Commutator error bounds for product formulas

1. Premises and conventions

The Hilbert space has finite dimension, and the Hamiltonian is a time-independent sum of two Hermitian parts. We divide it by ħ and write the quotient as H = A + B, so that H, A and B are Hermitian operators with the dimension of a frequency. The evolution operator is U(t) = exp(−itH). The commutator is [X,Y] = XY − YX, and a number added to an operator stands for that multiple of the identity. In finite dimension the exponential series converges for every operator and may be differentiated term by term, so the derivative of exp(−itX) is −iX exp(−itX). For Hermitian X this exponential is unitary, and it commutes with X.

A product formula replaces U by a product of exponentials of the separate parts. We treat the simple step S₁ and the symmetric step S₂,

S₁(t) = exp(−itA) exp(−itB),
S₂(t) = exp(−itA/2) exp(−itB) exp(−itA/2).   (1)

When an interval t is divided into n equal steps, the errors are

ε₁(t,n) = ‖S₁(t/n)ⁿ − U(t)‖,   ε₂(t,n) = ‖S₂(t/n)ⁿ − U(t)‖.   (2)

We take t ≥ 0. Reversing the sign of t is the same as replacing A and B by −A and −B, which leaves the norms of all their commutators unchanged. The bounds below therefore hold for negative times with |t| in place of t.

The norm in (2) is the operator norm: ‖X‖ is the greatest length of X|ψ⟩ among unit vectors |ψ⟩. Equivalently, it is the maximum of |⟨φ|X|ψ⟩| over pairs of unit vectors, which shows that ‖X†‖ = ‖X‖. Since the squared length of X|ψ⟩ is ⟨ψ|X†X|ψ⟩, the square of the norm is the largest eigenvalue of X†X. The norm of a Hermitian operator is thus the largest modulus of its eigenvalues, and the norm of a block-diagonal operator is the largest of the norms of its blocks. In particular, extending an operator by the identity on further degrees of freedom does not change its norm.

The definition and the triangle inequality for vectors give

‖X + Y‖ ≤ ‖X‖ + ‖Y‖,   ‖XY‖ ≤ ‖X‖ ‖Y‖.   (3)

A unitary operator preserves lengths and maps the set of unit vectors onto itself. Hence, for unitary V and W,

‖VXW‖ = ‖X‖.   (4)

The triangle inequality, applied to Riemann sums of a continuous operator function, gives in the limit

‖∫₀ᵗ X(s) ds‖ ≤ ∫₀ᵗ ‖X(s)‖ ds.   (5)

A bound in this norm controls the predictions for measurements. Let U and V be unitary with ‖V − U‖ ≤ ε, and let O be an observable. From the identity V†OV − U†OU = (V − U)†OV + U†O(V − U) and from (3) and (4), every normalized initial state satisfies

|⟨ψ|V†OV|ψ⟩ − ⟨ψ|U†OU|ψ⟩| ≤ 2ε‖O‖.   (6)

If Π is the projector on a measurement outcome, the operator O = Π − 1/2 has norm 1/2, and the constant cancels in the difference. The probabilities of that outcome under V and under U then differ by at most ε.

2. Three lemmas

Lemma 1 (accumulation of errors). For any operators V and W,

Vⁿ − Wⁿ = Σ_k V^(n−1−k) (V − W) W^k,   k = 0, …, n − 1.   (7)

Indeed, the term with index k equals V^(n−k) W^k − V^(n−k−1) W^(k+1). Its second part cancels the first part of the next term, and Vⁿ − Wⁿ remains. If V and W are unitary, (4) shows that each of the n terms has the norm ‖V − W‖, and the triangle inequality gives

‖Vⁿ − Wⁿ‖ ≤ n ‖V − W‖.   (8)

Because U(t) = U(t/n)ⁿ, this reduces the problem to the error of a single step.

Lemma 2 (comparison of generators). Let S(s) be a continuously differentiable family of unitary operators with S(0) = 1. Define its generator by K(s) = i (dS/ds) S†, so that i dS/ds = K(s)S(s). The product rule gives

d/ds {U(t − s) S(s)} = iU(t − s) H S(s) − iU(t − s) K(s) S(s).

The operator in braces equals U(t) at s = 0 and S(t) at s = t. Integration over s therefore yields

S(t) − U(t) = −i ∫₀ᵗ U(t − s) {K(s) − H} S(s) ds.   (9)

The factors on both sides of K(s) − H are unitary. By (4) and (5),

‖S(t) − U(t)‖ ≤ ∫₀ᵗ ‖K(s) − H‖ ds.   (10)

The error of a step is thus bounded by the accumulated difference between its generator and H.

Lemma 3 (expansion of a conjugated operator). For Hermitian X and any Y, put Φ(s) = exp(−isX) Y exp(isX). Differentiating the two exponentials brings down −iX on the left of Y and iX on its right, so each derivative produces one commutator:

Φ′(s) = −i exp(−isX) [X,Y] exp(isX),
Φ″(s) = −exp(−isX) [X,[X,Y]] exp(isX).

Integrating the first of these from 0 to s gives

exp(−isX) Y exp(isX) − Y = −i ∫₀ˢ exp(−iuX) [X,Y] exp(iuX) du.   (11)

An integration by parts shows that ∫₀ˢ (s − u) Φ″(u) du = Φ(s) − Φ(0) − sΦ′(0). Inserting the derivatives, we obtain

exp(−isX) Y exp(isX) − Y = −is[X,Y] − R(X,Y;s),   (12)

with the remainder

R(X,Y;s) = ∫₀ˢ (s − u) exp(−iuX) [X,[X,Y]] exp(iuX) du.   (13)

In both integrals the commutator stands between unitary factors. Since ∫₀ˢ du = s and ∫₀ˢ (s − u) du = s²/2, equations (4) and (5) give, for every s ≥ 0,

‖exp(−isX) Y exp(isX) − Y‖ ≤ s ‖[X,Y]‖,
‖R(X,Y;s)‖ ≤ (s²/2) ‖[X,[X,Y]]‖.   (14)

3. The bound for the simple step

The derivative of S₁ is given by

i dS₁/ds = A exp(−isA) exp(−isB) + exp(−isA) B exp(−isB).

Multiplying on the right by S₁† = exp(isB) exp(isA) gives the generator K₁(s) = A + exp(−isA) B exp(isA). When H = A + B is subtracted, the term A cancels:

K₁(s) − H = exp(−isA) B exp(isA) − B.   (15)

The first line of (14), with X = A and Y = B, bounds the norm of this difference by s‖[A,B]‖. Lemma 2 then gives

‖S₁(t) − U(t)‖ ≤ ‖[A,B]‖ ∫₀ᵗ s ds = (t²/2) ‖[A,B]‖.   (16)

We apply (16) to a step of length t/n and use (8) with V = S₁(t/n) and W = U(t/n). The n steps contribute n times (t/n)²‖[A,B]‖/2, so that

‖exp(−it(A + B)) − (exp(−itA/n) exp(−itB/n))ⁿ‖ ≤ t² ‖[A,B]‖/(2n).   (17)

This is the first result. It holds for every t and every positive integer n, since no step of the proof required t/n to be small. If A and B commute, the error vanishes for every n. If they do not, the right side still tends to zero as n → ∞ at fixed t, which proves the Lie–Trotter product formula S₁(t/n)ⁿ → U(t) in the operator norm.

4. The bound for the symmetric step

In this section let V = exp(−isA/2) and W = exp(−isB), so that S₂(s) = VWV. The product rule gives one term for each factor:

i dS₂/ds = (A/2)VWV + VBWV + VW(A/2)V.

Multiplying on the right by S₂† = V†W†V†, we find the generator

K₂(s) = A/2 + VBV† + VW(A/2)W†V†.

The last term contains two nested conjugations. By (4), the norm of K₂ − H is unchanged if we undo the outer one, that is, if we pass to D(s) = V†{K₂(s) − H}V. Since V commutes with A,

V†K₂V = A/2 + B + WAW†/2,   V†HV = A + V†BV.

The difference of these two expressions is

D(s) = (1/2)(WAW† − A) − (V†BV − B).   (18)

Each bracket now has the form treated in Lemma 3. For the first we use (12) with X = B and Y = A. For the second, V†BV = exp(isA/2) B exp(−isA/2), so we use it with X = −A/2 and Y = B. The results are

WAW† − A = −is[B,A] − R(B,A;s),
V†BV − B = (is/2)[A,B] − R(−A/2,B;s).

In (18) the terms linear in s add up to −(is/2)([B,A] + [A,B]), which is zero because the commutator is antisymmetric. The division of A into two equal halves thus removes the single commutator, and the remainders are left:

D(s) = −(1/2) R(B,A;s) + R(−A/2,B;s).   (19)

The double commutator in the second remainder is [−A/2,[−A/2,B]] = [A,[A,B]]/4. The second line of (14) and the triangle inequality therefore give

‖K₂(s) − H‖ = ‖D(s)‖ ≤ s² (‖[B,[B,A]]‖/4 + ‖[A,[A,B]]‖/8).

We insert this in (10) and use ∫₀ᵗ s² ds = t³/3. The second result follows:

‖exp(−itA/2) exp(−itB) exp(−itA/2) − exp(−it(A + B))‖
≤ t³ (‖[B,[B,A]]‖/12 + ‖[A,[A,B]]‖/24).   (20)

Here A is the operator in the two outer half steps. The bound is not symmetric in A and B, so exchanging their roles gives another product formula with its own bound. For n steps of length t/n, Lemma 1 multiplies the single-step bound by n:

ε₂(t,n) ≤ (t³/n²) (‖[B,[B,A]]‖/12 + ‖[A,[A,B]]‖/24).   (21)

Like (17), this holds for all Hermitian A and B in finite dimension, every t ≥ 0 and every positive integer n. In the product S₂(t/n)ⁿ the half steps of neighbouring factors merge into exp(−itA/n). The product then contains 2n + 1 exponentials, against 2n for the simple formula. One additional exponential changes the decay of the bound from 1/n to 1/n².

5. The constants cannot be lowered

For small t the unitary factors in (9) are 1 + O(t), so the leading error is −i times the integral of the leading term of K − H. By (15) and (12), K₁ − H = −is[A,B] + O(s²). By (19) and (13), K₂ − H = s²(−[B,[B,A]]/4 + [A,[A,B]]/8) + O(s³). Integration gives

S₁(t) − U(t) = −(t²/2)[A,B] + O(t³),   (22)

S₂(t) − U(t) = it³ ([B,[B,A]]/12 − [A,[A,B]]/24) + O(t⁴).   (23)

By (22), the ratio of the two sides of (16) tends to 1 as t → 0 whenever [A,B] ≠ 0. The constant 1/2 therefore cannot be replaced by a smaller one.

For the symmetric step we use the Pauli matrices σ = (σx, σy, σz). For real vectors r and r′ they obey

(r·σ)(r′·σ) = r·r′ + i(r × r′)·σ,   (24)

from which ‖r·σ‖ = |r| and [r·σ, r′·σ] = 2i(r × r′)·σ. In some unit of frequency take A = λσx and B = σz with λ > 0. Then [B,[B,A]] = 4λσx and [A,[A,B]] = 4λ²σz. Suppose that (20) held with constants c₁ and c₂ in place of 1/12 and 1/24. Dividing by t³ and letting t → 0, we would have from (23)

√(λ²/9 + λ⁴/36) ≤ 4c₁λ + 4c₂λ².

Division by λ and the limit λ → 0 give c₁ ≥ 1/12. Division by λ² and the limit λ → ∞ give c₂ ≥ 1/24. Neither constant in (20) can be lowered.

6. Even–odd splitting of a Heisenberg chain

Consider a model antiferromagnet: an open chain of N spins 1/2, with N even and at least 4, and the Hamiltonian J Σ_j h_j. The bond operators are h_j = σ_j·σ_(j+1)/4 for j = 1, …, N − 1, and the exchange energy J > 0 is an assumed parameter. With ω = J/ħ we split the chain into odd and even bonds,

A = ω Σ_(j odd) h_j,   B = ω Σ_(j even) h_j.   (25)

There are N/2 odd bonds and N/2 − 1 even bonds. The operator h_j equals 1/4 on the triplet states of its two spins, which are symmetric, and −3/4 on the singlet, which is antisymmetric. Hence h_j = P_j/2 − 1/4, where P_j exchanges spins j and j + 1. Since P_j² = 1,

exp(−ixh_j) = exp(ix/4) {cos(x/2) − i sin(x/2) P_j}.

Bonds of the same parity share no spin and commute. Each exponential in (1) is therefore a product of these two-spin operators.

To evaluate the commutators, let g_j = h_(j−1) + h_(j+1) be the sum of the neighbours of bond j, with a missing neighbour at an end of the chain omitted. The other bonds of the same parity as these neighbours act on different spins from both g_j and h_j. They commute with g_j, with h_j and with [g_j,h_j], and drop out. Thus

[A,B] = ω² Σ_(j even) [g_j,h_j],
[A,[A,B]] = ω³ Σ_(j even) [g_j,[g_j,h_j]],
[B,[B,A]] = ω³ Σ_(j odd) [g_j,[g_j,h_j]].   (26)

The terms j = 1 and j = N − 1 of the last sum act on three spins. Every other term acts on four consecutive spins and is a copy of [a,b] or [a,[a,b]], where a = h₁ + h₃ and b = h₂.

The three-spin terms follow from the algebra of exchanges. Using P₂² = 1, we have

[h₂,[h₂,h₁]] = [P₂,[P₂,P₁]]/8 = (P₁ − Q)/4,

where Q = P₂P₁P₂ exchanges spins 1 and 3. The product C = P₁Q permutes the three spins cyclically, so C³ = 1. Its eigenvalues are 1 and exp(±2πi/3), and all three occur among the states with one reversed spin. Then (P₁ − Q)² = 2 − C − C⁻¹ has the eigenvalues 0 and 3. Each end term therefore has norm √3/4.

For the four-spin terms we use rotational symmetry. Both a and b commute with the total spin and with its raising and lowering operators, so within each value of the total spin they have the same matrices for every projection M. Four spins 1/2 have integer total spin, and every multiplet has a member with M = 0. The norm of any operator built from a and b can therefore be found in the six-dimensional space M = 0. An orthonormal basis of it is

|1±⟩ = (|↑↑↓↓⟩ ± |↓↓↑↑⟩)/√2,
|2±⟩ = (|↑↓↑↓⟩ ± |↓↑↓↑⟩)/√2,
|3±⟩ = (|↑↓↓↑⟩ ± |↓↑↑↓⟩)/√2.

The exchange P₂ interchanges |1±⟩ with |2±⟩ and leaves |3±⟩ fixed. The exchange P₃ interchanges |2±⟩ with |3±⟩, the exchange P₁ interchanges |2±⟩ with ±|3±⟩, and both leave |1±⟩ fixed. Since a = (P₁ + P₃)/2 − 1/2 and b = P₂/2 − 1/4, the vectors |3−⟩ and |1+⟩ + |2+⟩ + |3+⟩ are common eigenvectors of a and b, and all commutators vanish on them.

The remaining four dimensions form two invariant planes. Block I has the basis (2|1+⟩ − |2+⟩ − |3+⟩)/√6 and (|2+⟩ − |3+⟩)/√2. Block II has the basis |1−⟩ and |2−⟩. Applying the exchanges to these vectors, and writing the resulting 2 × 2 matrices in terms of Pauli matrices, gives

Block I:   a = σz − 1/2,   b = (√3 σx − σz)/4 − 1/4,
Block II:   a = σz/2,   b = σx/2 − 1/4.   (27)

By (24), the commutators in block I are

[a,b] = i(√3/2)σy,   [a,[a,b]] = √3 σx,   [b,[b,a]] = (√3 σx + 3σz)/4,

and those in block II are

[a,b] = iσy/2,   [a,[a,b]] = σx/2,   [b,[b,a]] = σz/2.

Block I has the larger norm in each case, so

‖[a,b]‖ = √3/2,   ‖[a,[a,b]]‖ = √3,   ‖[b,[b,a]]‖ = √3/2.   (28)

We now apply the triangle inequality to (26). The first two sums have N/2 − 1 four-spin terms each. The third has N/2 − 2 four-spin terms and two end terms. Hence

‖[A,B]‖ ≤ √3 (N − 2) ω²/4,
‖[A,[A,B]]‖ ≤ √3 (N − 2) ω³/2,
‖[B,[B,A]]‖ ≤ √3 (N − 3) ω³/2.   (29)

For N = 4 all three are equalities, by (28). Inserting (29) in (17) and (21), and using (N − 3)/24 + (N − 2)/48 = (3N − 8)/48, we obtain

ε₁(t,n) ≤ √3 (N − 2)(ωt)²/(8n),   (30)

ε₂(t,n) ≤ √3 (3N − 8)(ωt)³/(48n²).   (31)

Both bounds are linear in the length of the chain, because each bond fails to commute with at most two others. An error of at most ε is guaranteed if the number of steps satisfies, for the simple and the symmetric formula respectively,

n ≥ √3 (N − 2)(ωt)²/(8ε),   n ≥ {√3 (3N − 8)(ωt)³/(48ε)}^(1/2).   (32)

7. The error of the four-spin chain in closed form

For N = 4 we have A = ωa and B = ωb, and the blocks (27) give the errors themselves. On the common eigenvectors the error is zero. The constants in (27) multiply U(t) and the product formulas by the same phase and may be dropped. Both blocks then have the form

a = ασz,   b = β(sin χ σx + cos χ σz),

with α = 1, β = 1/2, χ = 2π/3 in block I and α = β = 1/2, χ = π/2 in block II.

By (24), exp(−ix m·σ) = cos x − i sin x m·σ for any real unit vector m. Put p = αωt/n and q = βωt/n. Multiplying out the factors in (1) gives S_k(t/n) = cos θ − i v_k·σ for k = 1, 2, where

cos θ = cos p cos q − sin p sin q cos χ,
v₁ = (cos p sin q sin χ, sin p sin q sin χ, z),
v₂ = (sin q sin χ, 0, z),
z = sin p cos q + cos p sin q cos χ.

Unitarity requires |v_k| = sin θ, with θ chosen between 0 and π. For sin θ ≠ 0 the step is an exponential with angle θ about the axis v_k/sin θ, and its nth power has angle nθ about the same axis. Likewise U(t) = cos φ − i sin φ w·σ/|w|, where w = (β sin χ, 0, α + β cos χ) and φ = |w|ωt.

The product G = U(t)† S_k(t/n)ⁿ has the form G₀ − i r·σ with real G₀ and r. The error operator E = S_k(t/n)ⁿ − U(t) satisfies E†E = 2 − G − G† = 2 − 2G₀. Reading off G₀ with (24), we find for each block

‖E‖² = 2 − 2{cos nθ cos φ + sin nθ sin φ (v_k·w)/(|w| sin θ)}.   (33)

The error ε_k is the larger of the two block values of ‖E‖.

For one short step, (22) shows that ε₁ approaches its bound. For the symmetric step, the combination [b,[b,a]]/12 − [a,[a,b]]/24 that enters (23) is (3σz − √3 σx)/48 in block I and (2σz − σx)/48 in block II. The larger norm is √3/24, whereas the coefficient in (31) is √3/12 for N = 4. The error of one short symmetric step therefore approaches half of its bound.

8. Numerical illustration

Take an assumed exchange energy J = 30 meV and an evolution time t = 100 fs, so that ωt = 4.558. The numbers that follow are those of this model chain. For N = 4, equation (33) and the bounds (30) and (31) give:

n | ε₁ | bound (30) | ε₂ | bound (31)
10 | 0.166 | 0.900 | 0.0361 | 0.137
20 | 0.0824 | 0.450 | 0.00897 | 0.0342
40 | 0.0411 | 0.225 | 0.00224 | 0.00854
80 | 0.0205 | 0.112 | 5.60 × 10⁻⁴ | 0.00214

Every error lies below its bound. Doubling the number of steps from 40 to 80 divides ε₁ by 2.00 and ε₂ by 4.00, while the bounds are divided by 2 and 4.

The number of steps n is varied continuously in the figure, which compares the errors from (33) with the bounds (30) and (31) on logarithmic axes, for N = 4 and ωt = 4.558. At large n each error runs parallel to its bound, with slope −1 for the simple formula and −2 for the symmetric one. The bounds thus give the correct power of n, and in this range they overestimate the errors only by nearly constant factors.

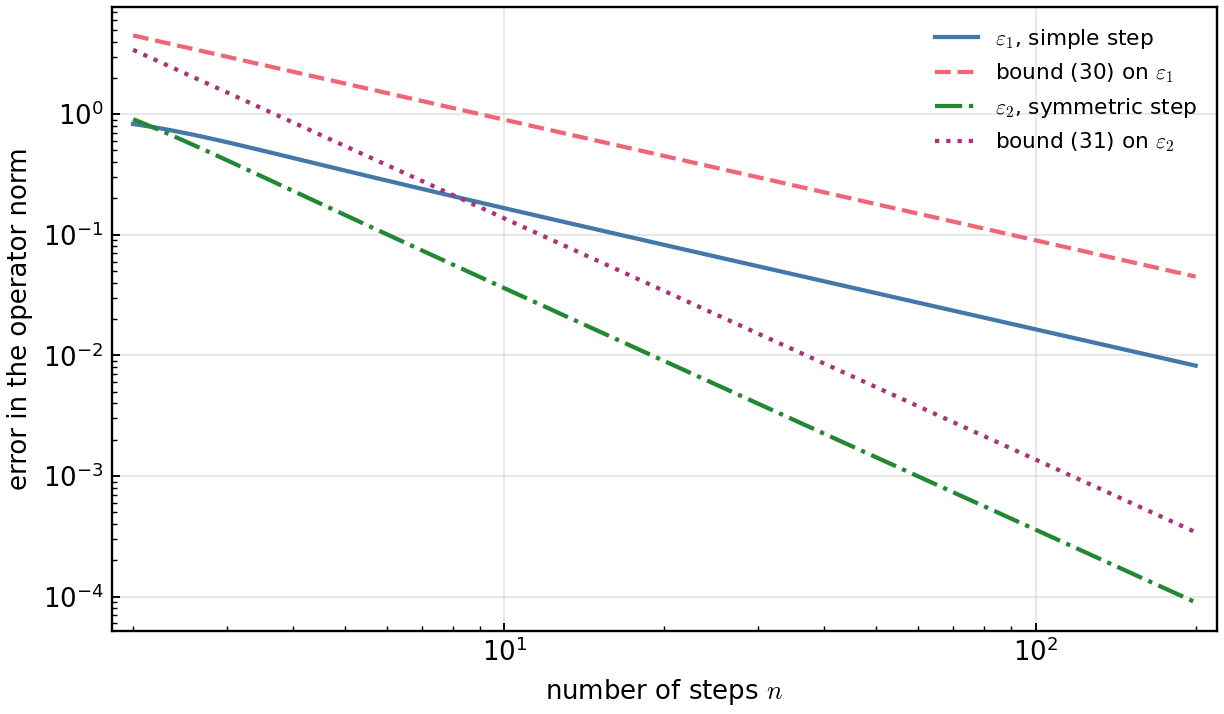

For a single step of length t/80, the errors of the simple and the symmetric formula are 0.9996 and 0.4999 times the bounds (16) and (20), in agreement with the limits 1 and 1/2 found above. After all 80 steps the fractions have fallen to 0.183 and 0.262. This further loss arises in the passage from (7) to (8): the terms of the sum have equal norms, but they are multiplied by different unitary factors and partly cancel.

The bounds (30) and (31) require no diagonalization of the full chain, so they apply equally to N = 100 with the same J and t. For a tolerance ε = 0.01, the smallest step numbers that satisfy (32) are 44077 for the simple formula and 316 for the symmetric formula. By (6), either choice reproduces the probability of every measurement outcome at time t, for every initial state of the chain, to within 0.01.